# Response of a growing film from local scale invariance

## Model and conventions

A model film grows from time $t=0$ on a flat, unbounded substrate of dimension $d$ at the nominal rate $v$. Its thickness is $vt+h(\mathbf r,t)$, with $h=0$ at the start. The deviation $h$ obeys the Langevin equation

$$Lh=c(t)\,j+\eta,\qquad L=\partial_t-\nu\nabla^2+\frac{\kappa}{t},\qquad c(t)=\left(\frac{t_0}{t}\right)^{\mu}. \tag{1}$$

Here $\nu>0$ is the smoothing coefficient and $j$ is an extra deposition flux that serves as a probe. The noise $\eta$ is additive and Gaussian, with zero mean and $\langle\eta(\mathbf r,t)\eta(\mathbf r',t')\rangle=2D\,\delta(\mathbf r-\mathbf r')\,\delta(t-t')$. For $\kappa=\mu=0$, Eq. (1) is the Edwards–Wilkinson equation.

Two constants let the age of the film enter. The levelling strength $\kappa\ge0$ lowers the local growth rate by the fraction $\kappa h/(vt)$, in proportion to the relative excess thickness. The exponent $\mu\ge0$ makes the coupling $c(t)$ of the probe decline with age, and $t_0$ is the time at which $c=1$.

The response function is

$$R(t,s;\mathbf r)=\left.\frac{\delta\langle h(\mathbf r_1,t)\rangle}{\delta j(\mathbf r_2,s)}\right|_{j=0},\qquad \mathbf r=\mathbf r_1-\mathbf r_2 .$$

It vanishes for $t<s$ by causality, and all formulas below refer to $t>s>0$. The time $s$ is the waiting time, $\tau=t-s$ is the delay, and $y=t/s$. Because Eq. (1) is linear, a pulse $j=V\delta(\mathbf r)\delta(t-s)$ raises the mean surface by a bump $\delta h=VR$. For $d=2$ the strength $V$ is a volume.

Local scale invariance with dynamic exponent $z=2$ is expressed by four generators:

$$\mathbf P=\nabla,\qquad \mathbf K=t\nabla+M\mathbf r,$$

$$X_0=t\partial_t+\tfrac12\,\mathbf r\cdot\nabla+\tfrac12 x,\qquad X_1=t^2\partial_t+t\,\mathbf r\cdot\nabla+\tfrac12Mr^2+bt. \tag{2}$$

They generate translations, Galilei transformations, dilatations and special transformations. Together with the rotations and the constant $M$ they span the ageing algebra. This is the Schrödinger algebra without the time translation $\partial_t$, which would move the starting time. Each field carries a "mass" $M$ and two scaling dimensions $x$ and $b$. A two-point function is called covariant if, for each generator, it is annihilated by the sum of the copy acting on $(t,\mathbf r_1)$ with constants $M_1,x_1,b_1$ and the copy acting on $(s,\mathbf r_2)$ with constants $M_2,x_2,b_2$.

## Results

**Result 1: form of the response.** A differentiable, non-zero covariant function requires $M_1=-M_2\equiv M$ and has the form

$$R=r_0\,s^{-1-a}\,y^{\,1+a'-\lambda_R/z}\,(y-1)^{-1-a'}\exp\left[-\frac{Mr^2}{2(t-s)}\right]. \tag{3}$$

The amplitude $r_0$ is a free constant, and the exponents are

$$1+a=\frac{x_1+x_2}{2},\qquad 1+a'=b_1+b_2-1-a,\qquad \frac{\lambda_R}{z}=b_1. \tag{4}$$

At fixed $s$ and $r$, Eq. (3) decays as $t^{-\lambda_R/z}$ for $t\to\infty$.

**Result 2: the growing film.** The response of Eq. (1) has the form (3) with

$$M=\frac1{2\nu},\quad a'=\frac d2-1,\quad a=a'+\mu,\quad \lambda_R=d+2\kappa,\quad r_0=\frac{t_0^{\mu}}{(4\pi\nu)^{d/2}}. \tag{5}$$

Written out, it is

$$R=\left(\frac{t_0}{s}\right)^{\mu}\left(\frac st\right)^{\kappa}\frac{e^{-u}}{(4\pi\nu\tau)^{d/2}},\qquad u=\frac{r^2}{4\nu\tau}. \tag{6}$$

The Edwards–Wilkinson case has $a=a'=d/2-1$ and $\lambda_R=d$.

**Result 3: independence of the noise.** The noise-free part of Eq. (1) is Galilei invariant and the noise is additive. Under these two conditions the Bargman rule, which states that a noise-free average vanishes unless its masses sum to zero, makes $R$ independent of $D$.

## The question and its answers

Take a model metal film with $d=2$, $\kappa=\mu=0$, and the assumed parameters $\nu$ = 5 nm²/s and $D$ = 0.1 nm⁴/s. All numbers below belong to this model. A pulse of volume $V$ = 1000 nm³ is deposited at the waiting time $s_1$ = 10 s. The mean surface is read after the delay $\tau$ = 20 s, at the centre and at a probe distance $r_p$ = 30 nm.

In this reference state the bump has the width $\ell=\sqrt{4\nu\tau}$ = 20 nm, and the probe lies at $u$ = 2.25. Equation (6) gives $\delta h$ = 0.796 nm at the centre and 0.0839 nm at the probe.

*In which direction, and by what factor, do the two readings move when one condition is changed?*

Where levelling is switched on, it has the assumed strength $\kappa$ = 1. Where the coupling declines, it has the assumed parameters $\mu$ = 0.5 and $t_0$ = 10 s. The strip has the assumed width $w$ = 10 nm, and the later pulse comes at $s_2$ = 20 s with the same delay.

| Change | Direction | Factor at centre | Factor at probe |
|---|---|---|---|
| Noise strength multiplied by 4 | none | 1 | 1 |
| Smoothing coefficient doubled | down at centre, up at probe | 0.500 | 1.54 |
| Levelling switched on | down | 0.333 | 0.333 |
| Later pulse, $\kappa=\mu=0$ | none | 1 | 1 |
| Later pulse, film with levelling | up | 1.50 | 1.50 |
| Later pulse, declining coupling | down | 0.707 | 0.707 |
| Film replaced by a strip | up | 3.54 | 3.54 |
| Times multiplied by 4, distances by 2 | down | 0.250 | 0.250 |

Each "later pulse" row compares two pulses on the same film, with the same $\kappa$ and $\mu$.

## Proofs

### Result 1

Covariance under $\mathbf P$ makes $R$ depend on the positions through $\mathbf r=\mathbf r_1-\mathbf r_2$. Covariance under $\mathbf K$ then reads

$$\left[\tau\nabla_{\mathbf r}+M_1\mathbf r+(M_1+M_2)\,\mathbf r_2\right]R=0 .$$

The vector $\mathbf r_2$ can be varied at fixed $\mathbf r$, so a non-zero $R$ requires $M_1+M_2=0$. The remaining equation integrates to

$$R=g(t,s)\,E,\qquad E=\exp\left(-\frac{Mr^2}{2\tau}\right).$$

The ratio $r^2/\tau$ is unchanged by dilatations. The condition from $X_0$ therefore acts on $g$ and gives $(t\partial_t+s\partial_s+1+a)g=0$, with $a$ as in Eq. (4). Its solution is $g=s^{-1-a}f(y)$.

In the condition from $X_1$, the derivatives of $E$ and the mass terms add up to

$$\frac{M}{2\tau}\,\mathbf r\cdot\Big[(t+s)\,\mathbf r-2(t\mathbf r_1-s\mathbf r_2)+\tau(\mathbf r_1+\mathbf r_2)\Big]R .$$

The coefficients of $\mathbf r_1$ and of $\mathbf r_2$ in the bracket both vanish. What remains is $(t^2\partial_t+s^2\partial_s+b_1t+b_2s)g=0$, or

$$y(y-1)f'+(b_1y+b_2-1-a)f=0 .$$

Partial fractions give

$$\frac{f'}{f}=\frac{b_2-1-a}{y}-\frac{b_1+b_2-1-a}{y-1}.$$

With the definitions (4), the two numerators are $1+a'-\lambda_R/z$ and $1+a'$. Integration yields Eq. (3).

### Result 2

The operator $L$ commutes with $\mathbf P$, and $[L,\mathbf K]=(1-2\nu M)\nabla$. Galilei invariance thus fixes $M=1/(2\nu)$. With this mass the other two commutators are

$$[L,X_0]=L,\qquad [L,X_1]=2tL+b-\frac d2-\kappa .$$

For $b=d/2+\kappa$ all four generators map solutions of $Lh=0$ to solutions. Taking this value for $b_1$ gives $\lambda_R=d+2\kappa$.

The remaining constants follow from the jump that the pulse imposes, $R\to c(s)\,\delta(\mathbf r)$ as $\tau\to0$. In this limit $y\to1$, and the integral of Eq. (3) over space behaves as

$$r_0\,s^{a'-a}\,\tau^{-1-a'}\,(4\pi\nu\tau)^{d/2}.$$

It equals $(t_0/s)^\mu$ for all $s$ if $1+a'=d/2$, $a-a'=\mu$ and $r_0=t_0^\mu(4\pi\nu)^{-d/2}$. These are the values (5), and inserting them in Eq. (3) gives Eq. (6).

To confirm that this function is the response, take its spatial Fourier transform,

$$R_k=c(s)\,(s/t)^\kappa\,e^{-\nu k^2\tau}.$$

It solves $\partial_tR_k=-(\nu k^2+\kappa/t)R_k$ with $R_k=c(s)$ at $t=s$. This is the initial-value problem that Eq. (1) sets for the mean response, and its solution is unique. The value at $k=0$ gives the excess volume:

$$\int\delta h\;d^dr=V\,c(s)\,y^{-\kappa}. \tag{7}$$

### Result 3

In the Janssen–De Dominicis representation, with the Itô convention, averages at $j=0$ are taken over $h$ and a response field $\tilde h$ with the weight

$$\exp\left(-S_0+D\int\tilde h^2\right),\qquad S_0=\int\tilde h\,Lh ,$$

where the integrals run over space and time. The response is $R=c(s)\langle h(\mathbf r_1,t)\,\tilde h(\mathbf r_2,s)\rangle$.

Give $h$ the mass $M$ and $\tilde h$ the mass $-M$. For fields that decay at spatial infinity, an integration by parts shows that a Galilei transformation changes $S_0$ by $\int\tilde h\,[L,\mathbf K]h=0$. Translations also leave $S_0$ unchanged. Every average $\langle\cdots\rangle_0$ formed with $S_0$ is therefore annihilated by the total $\mathbf P$, by the total $\mathbf K$, and hence by their commutator

$$[P_\alpha,K_\beta]=\delta_{\alpha\beta}\sum_iM_i .$$

The average must vanish unless $\sum_iM_i=0$, which is the Bargman rule.

Expansion in the noise strength gives

$$R=c(s)\sum_{n=0}^{\infty}\frac{D^n}{n!}\left\langle h\,\tilde h\left(\int\tilde h^2\right)^{n}\right\rangle_0 .$$

The term of order $n$ has the total mass $-2nM$. All terms with $n\ge1$ vanish, so $R=c(s)\,G$, where $G=\langle h\tilde h\rangle_0$ contains no $D$.

In the height correlation $\langle hh\rangle$ the term of order $n$ has the mass $(2-2n)M$, and the term $n=1$ survives. By Wick's theorem,

$$\langle h(\mathbf r_1,t)h(\mathbf r_2,t)\rangle=2D\int_0^t\!dt'\!\int\! d^dr'\,G(t,t';\mathbf r_1-\mathbf r')\,G(t,t';\mathbf r_2-\mathbf r'). \tag{8}$$

## The changes, one at a time

### Stronger noise

*Reasoning.* By Result 3 the mean bump does not move when $D$ is multiplied by 4. The height variance (8) is proportional to $D$, so the roughness around the mean bump doubles.

*Calculation.* Define the roughness $W$ as the standard deviation of the height averaged over a normalised Gaussian window of variance $\sigma^2$ per direction. For $\kappa=0$ the window turns $G$ into a normalised Gaussian of variance $2\nu(t-t')+\sigma^2$. In two dimensions the square of a normalised Gaussian integrates to the reciprocal of $4\pi$ times its variance. Equation (8) then gives

$$W^2=\frac{D}{2\pi}\int_0^t\frac{dt'}{2\nu(t-t')+\sigma^2}=\frac{D}{4\pi\nu}\ln\left(1+\frac{2\nu t}{\sigma^2}\right).$$

For $\sigma$ = 2 nm and $t$ = 30 s, the roughness rises from 0.0830 nm to 0.166 nm. The mean readings stay at 0.796 nm and 0.0839 nm.

### Faster smoothing

*Reasoning.* By Eq. (7) the volume of the bump does not depend on $\nu$, while the area $\pi\ell^2$ over which it spreads is proportional to $\nu$. Doubling $\nu$ must halve the central height. The material that leaves the centre appears farther out, so the effect changes sign at some radius. The logarithmic derivative of Eq. (6) is

$$\frac{\partial\ln R}{\partial\ln\nu}=u-\frac d2 .$$

During the doubling, $u$ at the probe falls from 2.25 to 1.12 and stays above $d/2=1$. The probe reading therefore rises. The two end values of the derivative bound its factor between $2^{u/2-1}$ = 1.09 and $2^{u-1}$ = 2.38, where $u$ is the initial value.

*Calculation.* For $\nu\to q\nu$, Eq. (6) gives

$$\frac{R(q\nu)}{R(\nu)}=q^{-d/2}\exp\left[u\left(1-\frac1q\right)\right].$$

With $q=2$ the centre falls to 0.398 nm. The probe reading rises to 0.129 nm, a factor of 1.54, which lies between the bounds. The ratio equals 1 at $u=2\ln2$, that is at $r$ = 23.5 nm. The mean surface is lowered inside this circle and raised outside it.

### Levelling switched on

*Reasoning.* The levelling term removes excess height at the rate $\kappa/t$, which is the same at every position. It leaves the shape of the bump unchanged and reduces its height by $\exp(-\int_s^t\kappa\,dt'/t')=y^{-\kappa}$. Later readings lose more than earlier ones, so the maximum in time at the probe must come sooner. In Eq. (5) this change raises $\lambda_R$ by $2\kappa$ and leaves $a$, $a'$ and $M$ as they were.

*Calculation.* Here $y$ = 3, and both readings are multiplied by 0.333. They become 0.265 nm and 0.0280 nm. The decay at late times steepens from $t^{-1}$ to $t^{-1-\kappa}$.

With $\tau_r=r^2/(4\nu)$, the maximum in time at fixed $r$ and $s$ satisfies

$$\frac{\partial\ln R}{\partial\tau}=-\frac{\kappa}{s+\tau}-\frac{d}{2\tau}+\frac{\tau_r}{\tau^2}=0 .$$

This is the quadratic equation $(\kappa+d/2)\tau^2+(sd/2-\tau_r)\tau-\tau_rs=0$. The product of its roots is negative, so it has one positive root:

$$\tau_{\max}=\frac{\tau_r-sd/2+\sqrt{(\tau_r-sd/2)^2+4(\kappa+d/2)\,\tau_rs}}{2\kappa+d}. \tag{9}$$

For $\kappa=0$ it reduces to $2\tau_r/d$. At the probe, levelling advances the maximum from a delay of 45 s to 26.1 s.

### A later pulse

*Reasoning.* At fixed delay the Gaussian factor does not depend on $s$, so both readings change by the same factor. For $\kappa=\mu=0$ neither $L$ nor $c$ contains the age, and the factor is 1. With levelling, a later pulse meets a smaller rate $\kappa/t$ and more of it survives. With a declining coupling, a later pulse deposits less. When both act, the two effects compete.

*Calculation.* At fixed $\tau$ and $r$, Eq. (3) gives

$$\frac{\partial\ln R}{\partial\ln s}=a'-a-\left(1+a'-\frac{\lambda_R}{z}\right)\frac{\tau}{t}=-\mu+\kappa\,\frac{\tau}{s+\tau}. \tag{10}$$

The response is thus independent of the waiting time precisely when $a=a'$ and $\lambda_R/z=1+a'$. For $\mu>0$ and $\kappa\le\mu$ it falls with $s$ throughout. For $\kappa>\mu>0$ it first rises and then falls, with a maximum at

$$s^*=\tau\left(\frac{\kappa}{\mu}-1\right).$$

Equation (6) gives the following central heights, in nm, at the delay 20 s.

| Film | $s$ = 10 s | $s$ = 20 s | $s$ = 80 s |
|---|---|---|---|
| $\kappa=\mu=0$ | 0.796 | 0.796 | 0.796 |
| Levelling | 0.265 | 0.398 | 0.637 |
| Declining coupling | 0.796 | 0.563 | 0.281 |
| Both | 0.265 | 0.281 | 0.225 |

The second row rises and the third falls, as Eq. (10) predicts. The last row peaks in the middle column, which coincides with $s^*$ = 20 s.

The central height $\delta h$ at the delay $\tau$ = 20 s is plotted against the waiting time for the four films of the table, on logarithmic axes, with $\kappa$ = 1, $\mu$ = 0.5 and $t_0$ = 10 s where these act. With levelling alone it rises towards the constant Edwards–Wilkinson value of 0.796 nm, and with the declining coupling alone it falls as $s^{-\mu}$. With both it passes through a broad maximum at $s^*$ and then approaches the curve of the declining coupling, because levelling removes little of a late pulse.

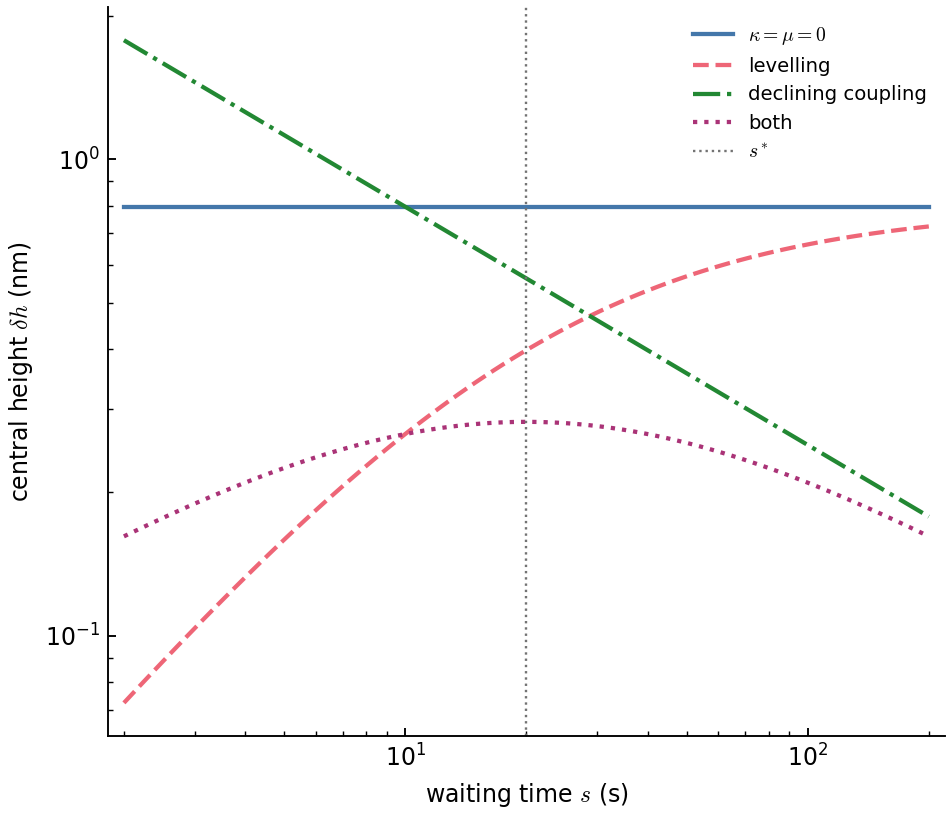

### A strip in place of the film

*Reasoning.* Let the film be a strip of width $w$, with zero normal slope of $h$ at its edges, and spread the pulse evenly across the width. The mean response then does not depend on the transverse coordinate, and Eq. (6) applies with $d=1$ and the strength $V/w$. The central height is the volume divided by an effective area, which is $4\pi\nu\tau$ on the film and $w\sqrt{4\pi\nu\tau}$ on the strip. The bump is therefore higher on the strip when $w<\sqrt{4\pi\nu\tau}$. This length is 35.4 nm, which exceeds the chosen width.

*Calculation.* For $\kappa=\mu=0$ the exponents change from $a=a'=0$, $\lambda_R=2$ to $a=a'=-1/2$, $\lambda_R=1$. The mass is unchanged, so the Gaussian factors cancel at equal distance:

$$\frac{\delta h_{\text{strip}}}{\delta h_{\text{film}}}=\frac{\sqrt{4\pi\nu\tau}}{w}.$$

The factor is 3.54, and the readings become 2.82 nm and 0.297 nm. By Eq. (9) the delay of the maximum at the probe doubles, to 90 s.

### All times and distances rescaled

*Reasoning.* Multiply $s$ and $\tau$ by $q$, and $r$ by $\sqrt q$. Both $y$ and $u$ are unchanged, so Eq. (3) is multiplied by $q^{-1-a}$. This factor contains neither $\lambda_R$ nor $M$, and the change therefore isolates the exponent $a$. For $d=2$ and $q=4$ the predicted factor is $4^{-1-\mu}$, with or without levelling.

*Calculation.* For $\kappa=\mu=0$, Eq. (6) at the rescaled probe gives 0.0210 nm in place of 0.0839 nm, a factor of 0.250. With both levelling and declining coupling it gives 0.00349 nm in place of 0.0280 nm, a factor of 0.125. Solving $4^{-1-a}=\delta h_{\text{rescaled}}/\delta h$ for this second pair returns $a$ = 0.500. Since $a'=0$ for $d=2$, this is the difference $a-a'=\mu$ of Eq. (5).